# Chiral Néel walls from two numbers: a width and an angle

A magnetic domain wall in a film with interfacial Dzyaloshinskii–Moriya interaction (DMI) can be described by two variables, its width $q$ and its in-plane angle $\phi$. This two-mode model can be solved in closed form. It gives the wall energy, the DMI that makes the wall purely Néel, and the DMI at which walls cost no energy. Pause at each **Predict** before reading on.

## 1. The film and the conventions

The model stack is of the Pt/Co/AlOx kind: a heavy metal, a ferromagnetic layer of thickness $t$ = 0.6 nm, and an oxide. Its magnetic parameters are assumed:

- exchange stiffness $A$ = 16 pJ/m;
- effective perpendicular anisotropy $K$ = 0.50 MJ/m³;
- saturation magnetization $M_s$ = 1.1 MA/m.

The film normal is $z$, and the magnetization varies along $x$ only. Its direction is

$$\mathbf m=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),$$

with one constant $\phi$ and a profile $\theta(x)$. The wall runs from up ($\theta=0$) on the left to down ($\theta=\pi$) on the right. At its centre the magnetization lies in the plane. A Bloch wall has $\cos\phi=0$, and a Néel wall has $\cos\phi=\pm1$.

Relative to the uniform state, the local energy density is

$$w=A\theta'^2+K\sin^2\theta-D\,(m_z\,\partial_x m_x-m_x\,\partial_x m_z).$$

This fixes the sign convention for $D$. The magnetic charges on the film surfaces are included as a local contribution to $K$. The charges inside the wall are added in section 3.

**Predict.** Insert $\mathbf m$ into the DMI bracket. Does the result depend on the shape of $\theta(x)$ once it is integrated across the wall?

Differentiation gives

$$m_z\,\partial_x m_x-m_x\,\partial_x m_z=(\cos^2\theta+\sin^2\theta)\,\theta'\cos\phi=\theta'\cos\phi .$$

Its integral depends on the end values of $\theta$ alone. The DMI therefore contributes $-\pi D\cos\phi$ per unit wall area, whatever the profile.

## 2. The first mode: width

Take the profile

$$\theta(x)=2\arctan e^{x/q},\qquad \sin\theta=\operatorname{sech}(x/q),\qquad \theta'=\frac{\sin\theta}{q}.$$

Since $\int\operatorname{sech}^2(x/q)\,dx=2q$, exchange costs $2(A/q)$ and anisotropy costs $2(Kq)$.

**Predict.** Exchange favours a wide wall and anisotropy a narrow one. What is the ratio of the two costs at the best width?

Setting the derivative of $2(A/q+Kq)$ to zero gives $A/q^2=K$, so the costs are equal:

$$q=\Delta=\sqrt{A/K},\qquad 2\left(\frac{A}{\Delta}+K\Delta\right)=4\sqrt{AK}.$$

The second derivative, $4(A/q^3)$, is positive, so this is a minimum. For the model film $\Delta$ = 5.66 nm and $4\sqrt{AK}$ = 11.31 mJ/m².

This step assumes that the charge energy does not shift the best width. That has to be shown.

## 3. The charges inside the wall

When $\cos\phi\neq0$, the component $M_x=M_s\cos\phi\,\operatorname{sech}(x/q)$ changes along $x$ and produces magnetic charge. Take $t\ll q$, so that the film acts as a sheet with charge per area $\lambda=-t\,\partial_xM_x$. In the model, $\Delta$ is more than nine times $t$.

A sinusoidal sheet charge of wavenumber $p$ and amplitude $\lambda_p$ has the potential $\lambda_p/(2|p|)$ in its own plane. The energy is half the charge times the potential, multiplied by $\mu_0$. Dividing by $t$ gives the energy per wall area:

$$\sigma_{\rm ch}=\frac{\mu_0t}{4}\int_{-\infty}^{\infty}\frac{dp}{2\pi}\,|p|\,|\hat M_x(p)|^2,
\qquad
\hat M_x(p)=\pi qM_s\cos\phi\,\operatorname{sech}\frac{\pi pq}{2}.$$

**Predict.** If the wall becomes twice as wide, does this energy double, halve, or stay the same?

Substitute $s=pq$. Every factor of $q$ cancels, and

$$\sigma_{\rm ch}=\frac{\pi\mu_0M_s^2t}{4}\cos^2\phi\int_0^\infty s\,\operatorname{sech}^2\frac{\pi s}{2}\,ds .$$

The integral equals $4\ln2/\pi^2$. Hence

$$\sigma_{\rm ch}=2\kappa\cos^2\phi,\qquad
\kappa=\frac{\mu_0M_s^2}{2}\,\frac{t\ln2}{\pi}.$$

The energy stays the same. It can also be written with a wall anisotropy $K_D=\kappa/\Delta$:

$$K_D=\frac{t\ln2}{\pi\Delta}\,\frac{\mu_0M_s^2}{2},\qquad \sigma_{\rm ch}=2\Delta K_D\cos^2\phi .$$

$K_D$ depends on the width, while the product $K_D\Delta=\kappa$ does not. The best width is therefore $\sqrt{A/K}$ for every $\phi$ and every $D$.

For the model film, $\kappa$ = 0.101 mJ/m² and $K_D$ = 17.8 kJ/m³.

## 4. The second mode: angle

The complete two-mode energy is

$$\sigma(q,\phi)=2\left(\frac{A}{q}+Kq\right)+2\kappa\cos^2\phi-\pi D\cos\phi .$$

It is a function of $q$ plus a function of $\phi$, so each can be minimized separately. At $q=\Delta$ it becomes

$$\boxed{\;\sigma(\phi)=4\sqrt{AK}+2\Delta K_D\cos^2\phi-\pi D\cos\phi\;}$$

**Predict.** Starting from $D=0$, does a small DMI turn the wall gradually, or does the wall stay Bloch until a threshold is reached?

Let $c=\cos\phi$, which is limited to $-1\le c\le1$. The parabola $2\kappa c^2-\pi Dc$ opens upward, and its lowest point is

$$c=\frac{\pi D}{4\kappa}=\frac{\pi D}{4\Delta K_D}.$$

This is nonzero for any nonzero $D$, so the wall turns gradually. Once the lowest point leaves the allowed interval, the best choice is the nearer end, $c=\pm1$, with the sign of $D$. The wall is then purely Néel:

$$|D|\ge D_N=\frac{4\Delta K_D}{\pi}=\frac{4\kappa}{\pi}.$$

Substitution gives the energy on both branches:

$$\sigma_{\min}=\begin{cases}
4\sqrt{AK}-\dfrac{\pi^2D^2}{8\kappa}, & |D|\le D_N,\\
4\sqrt{AK}+2\kappa-\pi|D|, & |D|\ge D_N.
\end{cases}$$

At $|D|=D_N$ both expressions equal $4\sqrt{AK}-2\kappa$, and both have slope $-\pi$ in $|D|$. The energy curve joins without a kink.

For the model film $D_N$ = 0.128 mJ/m². Two assumed values of $D$ illustrate the branches:

- At $D$ = 0.060 mJ/m², $\cos\phi$ = 0.468, so $\phi$ = 62.1 degrees on the branch with $\sin\phi>0$. The energy is 11.27 mJ/m².
- At $D$ = 1.5 mJ/m², $\cos\phi=1$. The energy is 6.803 mJ/m².

In the first case the angle $-\phi$ has the same energy, because the energy contains $\cos\phi$ alone. The DMI selects the sign of $m_x$ and leaves the sign of $m_y$ free. In the Néel case this twofold choice has disappeared.

Minimizing the energy over the angle is illustrated by plotting $\sigma(\phi)-4\sqrt{AK}$ for three values of $D$, with $q=\Delta$ and with $A$, $K$, $M_s$ and $t$ of the model film held fixed. The two equal minima start at the Bloch angles for $D=0$, move toward each other as $D$ grows, and merge at the Néel angle $\phi=0$ when $D=D_N$.

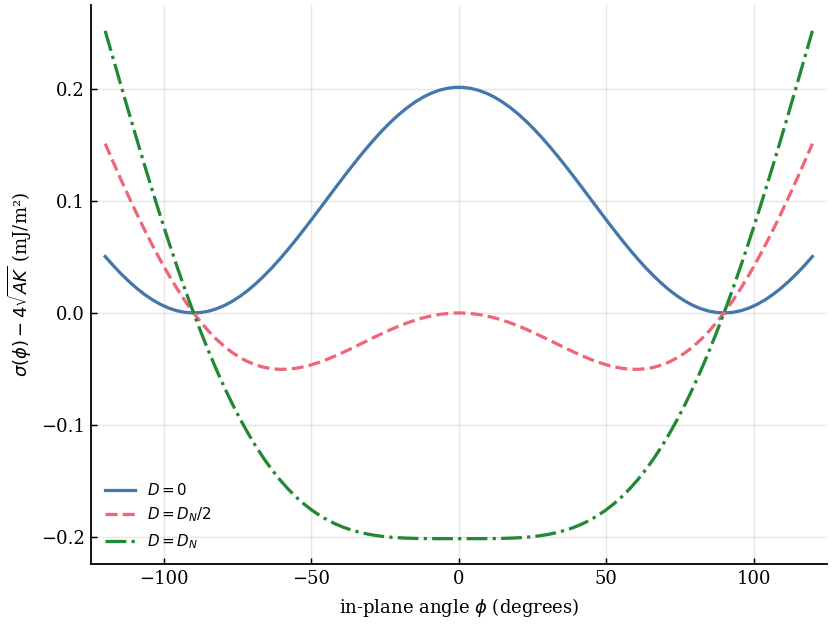

**Predict.** For $D>D_N$, which way does the centre of the next wall point, the one that leads from down back to up?

Let $\theta$ continue from $\pi$ to $2\pi$ at the same $\phi=0$. Then $m_x=\sin\theta$ is negative, so the centre points along $-x$. Both walls rotate in the same sense, and both gain $\pi D$.

## 5. When a wall costs nothing

**Predict.** Find the $D$ at which $\sigma_{\min}=0$. Which of the two branches should be used?

If $\kappa<2\sqrt{AK}$, the energy at $D_N$ is still positive. It is at least as large for smaller $|D|$, so the zero lies on the Néel branch:

$$D_c=\frac{4\sqrt{AK}+2\Delta K_D}{\pi}=D_0+\frac{D_N}{2},\qquad D_0=\frac{4\sqrt{AK}}{\pi}.$$

The value $D_0$ is the threshold of the local model, in which the charges inside the wall are left out. The charge cost raises the two-mode threshold by half of $D_N$.

The model film satisfies the condition on $\kappa$ and gives $D_0$ = 3.60 mJ/m² and $D_c$ = 3.67 mJ/m². At an assumed $D$ = 4.0 mJ/m² the wall energy is −1.05 mJ/m². Its negative sign means that inserting a wall lowers the energy.

Many walls of the same sense can then be inserted. Each has zero total internal charge, so their mutual charge energy vanishes at large separation, as does the overlap of their profiles. A widely spaced chain therefore has lower energy than the uniform state. This chain is a cycloid: $\theta$ keeps increasing in the $xz$ plane.

## 6. Comparison with a free profile

The two-mode model prescribes the shape of the wall. The general problem permits any $\theta(x)$.

**Predict.** Replace the profile by a uniform rotation, $\theta=\pi x/\ell$ for $0\le x\le\ell$. Can the best $\ell$ bring exchange plus anisotropy below $4\sqrt{AK}$?

The cost is $A\pi^2/\ell+K\ell/2$. Its minimum is $\sqrt2\,\pi\sqrt{AK}$, at $\ell=\sqrt2\,\pi\Delta$. For the model film this is 12.57 mJ/m², above the 11.31 mJ/m² of section 2.

No other profile does better. For any $\theta(x)$,

$$A\theta'^2+K\sin^2\theta=\left(\sqrt A\,\theta'-\sqrt K\,|\sin\theta|\right)^2+2\sqrt{AK}\,|\sin\theta|\,\theta'.$$

The square is never negative. The last term integrates to $4\sqrt{AK}$ for each half-turn, because $\int_0^\pi\sin\theta\,d\theta=2$. Equality requires $\theta'=\sin\theta/\Delta$ in the wall, which is the two-mode profile at its best width. In the local model, the two-mode energy is thus the true minimum.

**Predict.** With the charges restored, is the two-mode energy too high, too low, or possibly correct?

It is an upper bound, because a free profile might lower the sum of all terms. A lower bound follows from omitting the charge energy, which is an integral of nonnegative quantities. At fixed $\phi$, the free-profile wall energy obeys

$$4\sqrt{AK}-\pi D\cos\phi\ \le\ \sigma_{\rm free}(\phi)\ \le\ 4\sqrt{AK}-\pi D\cos\phi+2\kappa\cos^2\phi .$$

At $\cos\phi=0$ the bounds coincide. The same reasoning applies to a texture with $n$ half-turns in one sense, whose energy is at least $n(4\sqrt{AK}-\pi|D|)$. The uniform state therefore cannot lose to such a texture for $|D|<D_0$, and it does lose for $|D|>D_c$. The threshold $D_*$ for free profiles satisfies

$$\frac{4\sqrt{AK}}{\pi}\ \le\ D_*\ \le\ \frac{4\sqrt{AK}+2\Delta K_D}{\pi}.$$

For the model film, this interval is 0.0641 mJ/m² wide. When $K_D$ is set to zero, both ends become $4\sqrt{AK}/\pi$.

## 7. The cycloid beyond the threshold

In the local model, the cycloid can also be solved in closed form. Take $\phi=0$ and $D>0$. The DMI density is a total derivative, so it drops out of the equation for $\theta$. One integration gives

$$A\theta'^2=K\sin^2\theta+C,\qquad C>0 .$$

Let $L$ be the length of one half-turn. The density of exchange plus anisotropy is $2(A\theta'^2)-C$, so the mean energy density is

$$\bar w=\frac{I}{L}-C,\qquad I=2\int_0^\pi A\theta'\,d\theta-\pi D,\qquad L=\int_0^\pi\frac{d\theta}{\theta'} .$$

**Predict.** At the best spacing, what must $I$ be?

From $\theta'=\sqrt{(K\sin^2\theta+C)/A}$ it follows that $dI/dC=L$. Therefore

$$\frac{d\bar w}{dC}=1-\frac{I}{L^2}\frac{dL}{dC}-1=-\frac{I}{L^2}\frac{dL}{dC}.$$

Since $L$ decreases with $C$, the derivative has the sign of $I$. As $I$ increases with $C$, the minimum lies at $I=0$. Define $k^2=K/(K+C)$ and the complete elliptic integrals $\mathsf K(k)$ and $\mathsf E(k)$ of modulus $k$. The solution is

$$\frac{D}{D_0}=\frac{\mathsf E(k)}{k},\qquad L=2k\Delta\,\mathsf K(k),\qquad \bar w=-K\,\frac{1-k^2}{k^2}.$$

The ratio $\mathsf E(k)/k$ has derivative $-\mathsf K(k)/k^2$, so it falls steadily to 1 as $k\to1$. A solution with $0<k<1$ therefore requires $D>D_0$. At the threshold $L$ diverges and $\bar w$ reaches zero: the cycloid dissolves into isolated walls.

For the model film with its internal wall charges omitted, take again $D$ = 4.0 mJ/m². Then $k^2$ = 0.935, the half-turn has length $L$ = 30.5 nm, and the mean energy density is −34.5 kJ/m³ relative to the uniform state.

## 8. Check your understanding

**Question.** Double $t$ while holding $A$, $K$, $M_s$ and $D$ fixed. Which of $\Delta$, $D_N$, $D_0$ and $D_c$ change in the two-mode model?

**Answer.** $\Delta$ and $D_0$ do not contain $t$, so they stay fixed. $\kappa$ is proportional to $t$, so $D_N$ doubles to 0.256 mJ/m². $D_c$ rises by half of the original $D_N$, to 3.73 mJ/m².

**Question.** Reverse the sign of $D$. What happens to the wall energy and the angle?

**Answer.** Replacing $D$ by $-D$ and $\cos\phi$ by $-\cos\phi$ leaves $\sigma$ unchanged. The minimum energy is the same, and $m_x$ at the wall centre reverses.